# Through-thickness nucleation barrier and minimum crystallisable thickness

A thin amorphous oxide layer gains free energy in its volume when it crystallises, but it may pay for this at its two faces. The gain is proportional to the layer thickness and the face cost is not. This competition sets a minimum thickness for crystallisation, and also a thickness at which a nucleus spanning the layer has its lowest barrier. Both are derived here for an HfO2 layer between two Al2O3 layers.

## Premises and sign conventions

1. The HfO2 layer is flat, has thickness $h$, and is wide compared with any nucleus. Its thickness does not change on crystallisation.
2. The bulk driving force $\Delta g>0$ is the free energy of the amorphous phase minus that of the crystal, per unit volume. Any elastic energy per unit volume is included in it.
3. The boundary between crystal and amorphous HfO2 costs $\gamma>0$ per unit area, whatever its orientation.
4. Let $\sigma_c$ and $\sigma_a$ be the interface energies of crystalline and amorphous HfO2 against Al2O3. Each face then costs an extra $s=\sigma_c-\sigma_a>0$ per unit area where the HfO2 touching it is crystalline. Both faces have the same $s$.
5. The Al2O3 layers do not transform, and nuclei in different HfO2 layers do not interact.
6. $\Delta g$, $\gamma$ and $s$ are constants at the anneal temperature, independent of $h$ and of the nucleus size.

All free energies $G$ are measured from the fully amorphous layer. A positive $G$ is therefore a cost.

## Step 1: free energy of a spanning cylinder

Take a crystalline cylinder of radius $r$ whose axis is normal to the layer and which reaches from one face to the other. Three terms contribute:

- The volume $\pi r^2h$ has crystallised, which contributes $-\pi r^2h\,\Delta g$.
- The side wall has area $2\pi rh$ and contributes $+2\pi rh\gamma$.
- The two end faces have total area $2\pi r^2$ and contribute $+2\pi r^2s$.

The sum is

$$G(r)=2\pi h\gamma\,r-\pi\,(h\,\Delta g-2s)\,r^2 .$$

The face cost scales with $r^2$, as the volume gain does. It therefore reduces the driving force per unit layer area from $h\,\Delta g$ to

$$A=h\,\Delta g-2s .$$

## Step 2: the minimum thickness

If $A\le 0$, both terms of $G(r)$ are non-negative and the first is positive for every $r>0$. No spanning cylinder then has a lower free energy than the amorphous layer. If $A>0$, the quadratic term dominates at large $r$ and $G$ becomes negative. The boundary between the two cases is

$$h_{\min}=\frac{2s}{\Delta g},$$

and a spanning cylinder can lower the free energy if and only if $h>h_{\min}$.

### Does another shape evade the limit?

Consider a crystalline region of any shape inside the layer, with projected area $P$ on the layer plane. Draw a line normal to the layer through each point of the projection.

The length of crystal on such a line is at most $h$, so the volume gain per unit projected area is at most $h\,\Delta g$. The lowest and the highest crystal point on the line each lie on a boundary. If that boundary is a layer face, it costs $s$ per unit projected area. If it is a boundary with amorphous HfO2, it costs at least $\gamma$ per unit projected area, because a tilted surface has at least the area of its projection. Further boundaries on the line can only add cost.

When $s\le\gamma$, the two end points together cost at least $2s$, and so

$$G\ \ge\ P\,(2s-h\,\Delta g).$$

For $h\le h_{\min}$ the right-hand side is not negative. Under the condition $s\le\gamma$, the minimum thickness therefore applies to every shape of crystal, not just to the cylinder.

When $s>\gamma$, the same argument gives the bound $P(2\gamma-h\,\Delta g)$. A wide crystalline plate that leaves a thin amorphous skin at each face can then lower the free energy once $h>2\gamma/\Delta g$, which is below $2s/\Delta g$. The rest of the text takes $s<\gamma$.

## Step 3: critical radius and barrier

Let $h>h_{\min}$, so that $A>0$. Completing the square in $G(r)$ gives

$$G(r)=\frac{\pi\gamma^2h^2}{A}-\pi A\left(r-\frac{\gamma h}{A}\right)^2 .$$

Expanding the square confirms this: the constant terms cancel, the linear term is $2\pi\gamma h\,r$ and the quadratic term is $-\pi A r^2$.

The subtracted square is never negative, so the maximum lies where it vanishes:

$$r^*=\frac{\gamma h}{h\,\Delta g-2s},\qquad
W(h)=G(r^*)=\frac{\pi\gamma^2h^2}{h\,\Delta g-2s}.$$

A cylinder with $r<r^*$ lowers its free energy by shrinking, and one with $r>r^*$ lowers it by growing. $W$ is therefore the nucleation barrier along the path of spanning cylinders. Because this path is one of those open to the layer, the lowest barrier over all paths cannot exceed $W$.

## Step 4: the thickness with the lowest cylinder barrier

Measure thickness in units of the minimum thickness, $u=h/h_{\min}$ with $u>1$. Then $h\,\Delta g-2s=2s(u-1)$, and

$$W=\frac{2\pi\gamma^2s}{\Delta g^2}\,\frac{u^2}{u-1}.$$

The fraction can be rewritten by using $u^2=4(u-1)+(u-2)^2$:

$$\frac{u^2}{u-1}=4+\frac{(u-2)^2}{u-1}.$$

The last term is non-negative for $u>1$ and vanishes at $u=2$ alone. The minimum over the whole range $h>h_{\min}$ is therefore at

$$h_{\mathrm{opt}}=2h_{\min}=\frac{4s}{\Delta g},\qquad
W_{\min}=\frac{8\pi\gamma^2s}{\Delta g^2},\qquad
r^*(h_{\mathrm{opt}})=\frac{2\gamma}{\Delta g}.$$

The two sides of the minimum have different causes. As $h$ falls towards $h_{\min}$, the net driving force $A$ tends to zero and $W$ grows without bound. As $h$ becomes large, $W$ approaches proportionality to $h$, because the side wall of a spanning nucleus lengthens with the layer.

Every barrier above $W_{\min}$ belongs to two thicknesses. Setting $u^2/(u-1)=B$ gives $u^2-Bu+B=0$, whose roots $u_1,u_2$ have both sum and product equal to $B$. Hence $1/u_1+1/u_2=1$, or

$$\frac1{h_1}+\frac1{h_2}=\frac1{h_{\min}} .$$

## Step 5: a competing nucleus in thicker layers

The rise of $W$ at large $h$ belongs to the spanning cylinder. A nucleus that touches one face has a barrier that does not depend on $h$, provided that it fits into the layer.

Let $k=s/\gamma$, with $0<k<1$. Take a sphere of radius $R$ whose centre lies inside the HfO2 at distance $kR$ from one face, and cut it off at that face. Its contact angle $\theta$, measured through the crystal, satisfies $\cos\theta=-k$. This is Young's balance $\sigma_a=\sigma_c+\gamma\cos\theta$. The geometry of this cap is:

- height $(1+k)R$
- volume $\tfrac{\pi}{3}R^3(1+k)^2(2-k)$
- curved area $2\pi R^2(1+k)$
- contact area $\pi R^2(1-k^2)$

The surface cost, with $s=k\gamma$, is

$$\pi\gamma R^2(1+k)\left[2+k(1-k)\right]=\pi\gamma R^2(1+k)^2(2-k),$$

because $2+k-k^2=(1+k)(2-k)$. The free energy of the cap is therefore

$$G_{\mathrm{cap}}(R)=\pi(1+k)^2(2-k)\left(\gamma R^2-\frac{\Delta g\,R^3}{3}\right).$$

Its derivative is proportional to $2\gamma R-\Delta g\,R^2$, which is positive below $R=2\gamma/\Delta g$ and negative above. The maximum is

$$W_{\mathrm{cap}}=\frac{4\pi\gamma^3}{3\,\Delta g^2}(1+k)^2(2-k),$$

and the critical cap has height

$$h_{\mathrm{cap}}=\frac{2(\gamma+s)}{\Delta g}.$$

Two consequences follow.

- Since $s<\gamma$, $h_{\mathrm{opt}}=4s/\Delta g$ is smaller than $h_{\mathrm{cap}}$. The critical cap does not fit into a layer of thickness $h_{\mathrm{opt}}$.
- Dividing $W_{\min}<W_{\mathrm{cap}}$ by $4\pi\gamma^3/(3\Delta g^2)$ gives $6k<(1+k)^2(2-k)=2+3k-k^3$. The lowest cylinder barrier is thus below the cap barrier if and only if $k^3+3k<2$.

## Numerical illustration: dividing HfO2 in a nanolaminate

Consider a model HfO2-Al2O3 nanolaminate containing a total HfO2 thickness of 6 nm, divided into $n$ equal layers. Each layer has Al2O3 on both sides, and the anneal temperature is 1200 K. The three energy parameters are assumed:

- $\gamma$ = 0.08 J/m²
- $s$ = 0.045 J/m²
- $\Delta g$ = 10⁸ J/m³

The results below are therefore those of the model.

The characteristic thicknesses are

- $h_{\min}$ = 0.900 nm
- $h_{\mathrm{opt}}$ = 1.80 nm
- $h_{\mathrm{cap}}$ = 2.50 nm

The lowest cylinder barrier is $W_{\min}$ = 4.52 eV, and the cap barrier is $W_{\mathrm{cap}}$ = 4.70 eV. Here $k^3+3k$ = 1.87, which is below 2, in agreement with the order of the two barriers.

Inserting $h$ = (6 nm)$/n$ into the formulas for $r^*$ and $W$ gives the following table.

| HfO2 layers $n$ | $h$ (nm) | $r^*$ (nm) | Cylinder barrier $W$ (eV) | Cap barrier (eV) |
|---|---|---|---|---|
| 1 | 6 | 0.941 | 8.86 | 4.70 |
| 2 | 3 | 1.14 | 5.38 | 4.70 |
| 3 | 2 | 1.45 | 4.56 | does not fit |
| 4 | 1.50 | 2 | 4.71 | does not fit |
| 5 | 1.20 | 3.20 | 6.02 | does not fit |
| 6 | 1 | 8 | 12.5 | does not fit |

With one or two layers, the cap has the lower barrier of the two nuclei. With three layers, the cap no longer fits, and the cylinder barrier is lower than the cap barrier of the thicker layers. Dividing the HfO2 into three layers thus lowers the smaller of the two barriers instead of raising it. From three layers onwards, each further division in the table raises the barrier.

The plot below shows the cylinder barrier $W$ against the layer thickness $h$ for $\gamma$ = 0.08 J/m², $s$ = 0.045 J/m² and $\Delta g$ = 10⁸ J/m³, with the six divisions of the table marked as points. The barrier climbs steeply on the thin side of $h_{\mathrm{opt}}$ and slowly on the thick side, and the layers for $n$ = 3 and $n$ = 4 lie on either side of the minimum. The horizontal line is the cap barrier, which applies only from $h_{\mathrm{cap}}$ upwards, where the critical cap fits into the layer.

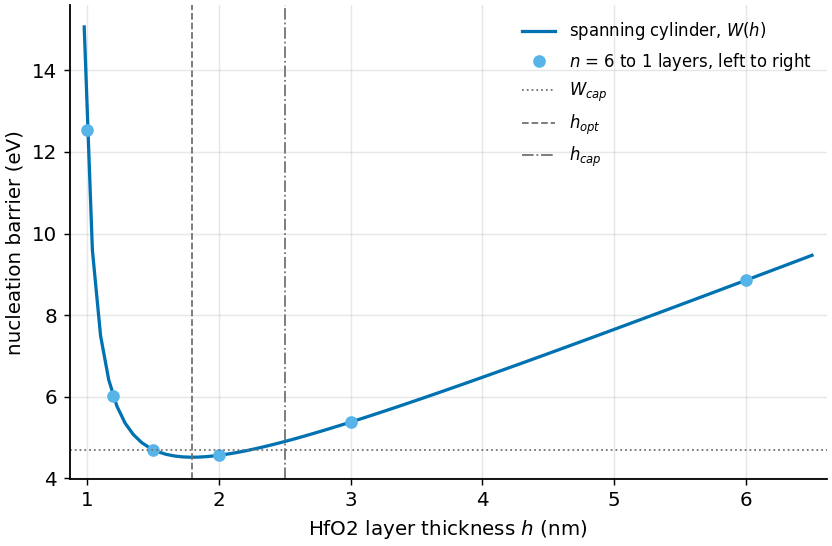

The effect on the Boltzmann factor $\exp(-W/k_BT)$ of the critical cylinder follows from the difference in $W$. At 1200 K, its value for five layers is 7.4 × 10⁻⁷ times its value for three layers.

To suppress crystallisation thermodynamically, each layer must satisfy $h\le h_{\min}$. The smallest number of layers that achieves this is the total thickness divided by $h_{\min}$, rounded up, which gives $n$ = 7. Each layer is then 0.857 nm thick. Crystallising one such layer completely would raise its free energy by

$$2s-h\,\Delta g$$

per unit area, which is 4.29 mJ/m². Since $s<\gamma$ in this model, the bound of Step 2 applies, and no crystalline region of any shape lowers the free energy of these layers.